**Quincke rotation in a liquid that is not at rest**

An insulating sphere in a weakly conducting liquid can start to rotate in a steady field. The threshold formula assumes that the liquid far from the sphere is at rest. A suspension whose viscosity is being measured is sheared, so its liquid rotates locally. This section drops the assumption of rest and keeps the others.

**The result and its premises**

A sphere of radius a, relative permittivity ε_p and conductivity σ_p sits in an unbounded liquid with ε_m, σ_m and viscosity η. Both media are homogeneous and ohmic, surface conduction is absent, and inertia is neglected. In SI units define

K_∞ = (ε_p − ε_m)/(ε_p + 2ε_m), K_0 = (σ_p − σ_m)/(σ_p + 2σ_m),
τ = ε₀(ε_p + 2ε_m)/(σ_p + 2σ_m), ΔK = K_∞ − K_0.

ΔK is positive when ε_p/σ_p > ε_m/σ_m, that is, when charge relaxes more slowly in the sphere than in the liquid. This case is assumed from here on.

Let the field E point along axis 1, and let the sphere rotate at angular velocity Ω about axis 3 of a right-handed frame. The instantaneous part of the effective dipole is parallel to E and gives no torque. The part P due to accumulated surface charge is carried round by the sphere and relaxes towards P_eq = −4πε₀ε_m a³ΔK E along axis 1:

dP₁/dt = −ΩP₂ − (P₁ − P_eq)/τ,
dP₂/dt = ΩP₁ − P₂/τ.

In the steady state P₂ = ΩτP_eq/(1 + Ω²τ²). The torque about axis 3 is −P₂E, hence

T_el = 4πε₀ε_m a³ΔK E² Ωτ/(1 + Ω²τ²).

In a liquid at rest the viscous torque is −8πηa³Ω. The balance has the solution Ω = 0 and, for E > E_c, also

Ω = ±(1/τ)√(E²/E_c² − 1), E_c² = 2η/(ε₀ε_m τ ΔK).

For a small disturbance of the state Ω = 0, the torque balance gives Ω = −P₂E/(8πηa³). Inserted in the equation for P₂ with P₁ = P_eq, this makes P₂ grow at the rate (E²/E_c² − 1)/τ. The state without rotation is therefore unstable above E_c.

**Where the assumption enters**

The assumption enters in the viscous torque alone. Let the liquid be in simple shear at rate γ̇, with the field along the velocity gradient and axis 3 along the local rotation of the liquid. That rotation has angular velocity ω₀ = γ̇/2. At low Reynolds number Faxén's law gives the viscous torque −8πηa³(Ω − ω₀). The straining part of the flow exerts no torque on a sphere, and it does not move charge on the rigid surface, so T_el is unchanged.

With w = Ωτ, s = ω₀τ and x = E²/E_c², the balance for rotation about axis 3 becomes (w − s)(1 + w²) = xw, or

w³ − (x − 1)w = s(1 + w²).

For s = 0 this returns the earlier result. For s > 0 the value w = 0 is no longer a solution at any field.

**The first correction**

Below the threshold, at fixed x < 1, the term linear in w balances s as s → 0:

Ω = ω₀/(1 − x).

Above the threshold, write w = ±√(x − 1) + δ. To first order in s the cubic gives 2(x − 1)δ = sx, so

Ω = ±(1/τ)√(x − 1) + ω₀x/[2(x − 1)].

Both corrections diverge at x = 1. There the linear term vanishes and the cubic term takes over:

w³ = s(1 + w²), so w → s^(1/3) as s → 0.

The correction at the threshold thus scales as the cube root of the shear rate.

The two senses of rotation also cease to be equivalent. For w > 0 the balance reads x = 1 + w² − s/w − sw. Its slope, 2w + s/w² − s, is at least 3s^(1/3) − s, which is positive for s < 3√3. Since x rises from 0 at w = s without bound, each field then has one state rotating with the liquid, and it changes continuously through E_c.

For rotation against the liquid, put w = −u with u > 0:

x = 1 + u² + s/u + su.

This function is convex and has one minimum, where 2u³ = s(1 − u²). For small s the minimum lies at u = (s/2)^(1/3), and states rotating against the liquid require

E² ≥ E*², E*² = E_c²[1 + 3(s/2)^(2/3)] to leading order.

The single threshold is replaced by a continuous rise of one rotation and a delayed onset of the other.

**Consequence for the apparent viscosity**

Consider a suspension of volume fraction φ, to first order in φ, with every sphere in the state rotating with the liquid. The number density is n = 3φ/(4πa³). Each sphere exerts the torque 8πηa³(Ω − ω₀) on the liquid, in the sense of the liquid's rotation. Balance of angular momentum makes the mean viscous stress asymmetric, and the shear stress on planes normal to the gradient falls by half the torque density. Adding Einstein's term for torque-free spheres and dividing by γ̇ = 2ω₀ gives

η_app/η = 1 + (5/2)φ − (3/2)φ(Ω/ω₀ − 1).

Below the threshold, Ω/ω₀ − 1 = x/(1 − x) to leading order in s. The apparent viscosity then equals that of the pure liquid at x = 5/8, or E = 0.791 E_c. The reduction therefore begins below the quiescent threshold.

**Size in a dilute model suspension**

Take a model suspension with assumed values ε_p = 4 and σ_p = 10⁻¹¹ S/m for the spheres, and ε_m = 2, σ_m = 4 × 10⁻⁸ S/m and η = 0.02 Pa s for the liquid. The volume fraction φ = 0.005 and the shear rate γ̇ = 50 s⁻¹ are also assumed. The formulas give τ = 0.885 ms, E_c = 1.84 × 10⁶ V/m and s = 0.0221. The radius cancels.

| Quantity | Liquid at rest | Sheared, leading order | Sheared, full cubic |
|---|---|---|---|
| Ωτ at E = E_c | 0 | 0.281 | 0.288 |
| Ωτ at E = 1.2 E_c, with the liquid | 0.663 | 0.700 | 0.698 |
| Onset against the liquid, E*/E_c | 1 | 1.07 | 1.07 |

At E = 1.2 E_c the first correction raises the rotation rate by 5.5 %. At E_c it supplies the whole rotation: the spheres turn 13.0 times as fast as the surrounding liquid.

The sharp onset of rotation at E_c becomes a smooth rise when the liquid is sheared, and the rise is more gradual at the higher shear rate. The curves show Ωτ against E/E_c for the state rotating with the liquid, from the full cubic at γ̇ = 5 s⁻¹ and 50 s⁻¹, with the material values of the model suspension held fixed. For the liquid at rest, the positive solution is drawn above E_c and Ω = 0 below it.

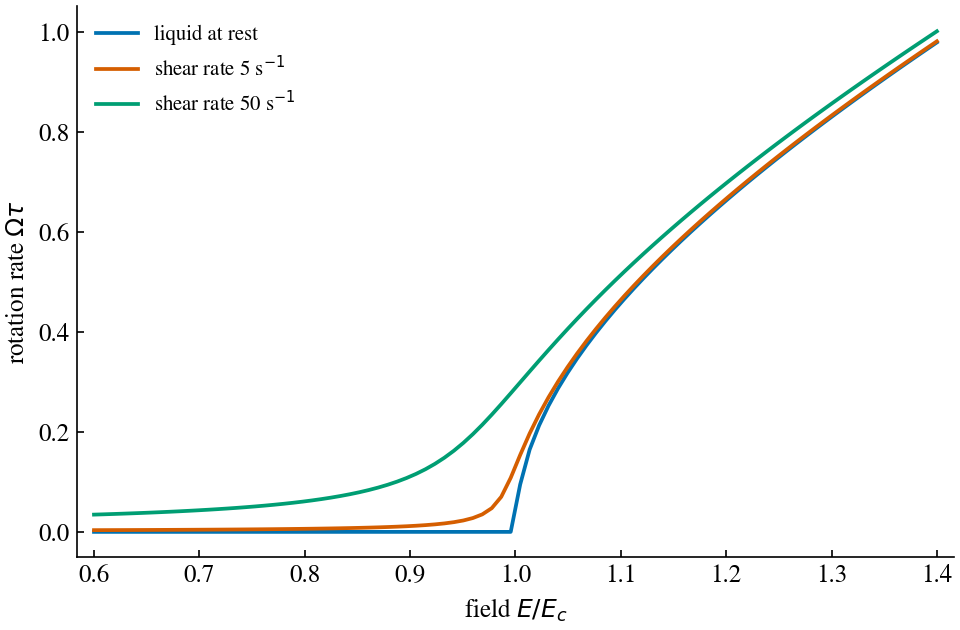

The viscosity shows what this means. With the full cubic, η_app/η is 0.922 at E_c and 0.783 at 1.2 E_c, against 1.01 without a field. Inserting the quiescent value Ω = 0 at E_c would instead give 1 + 4φ = 1.02. At the threshold, the assumption of a liquid at rest thus gets even the sign of the viscosity change wrong.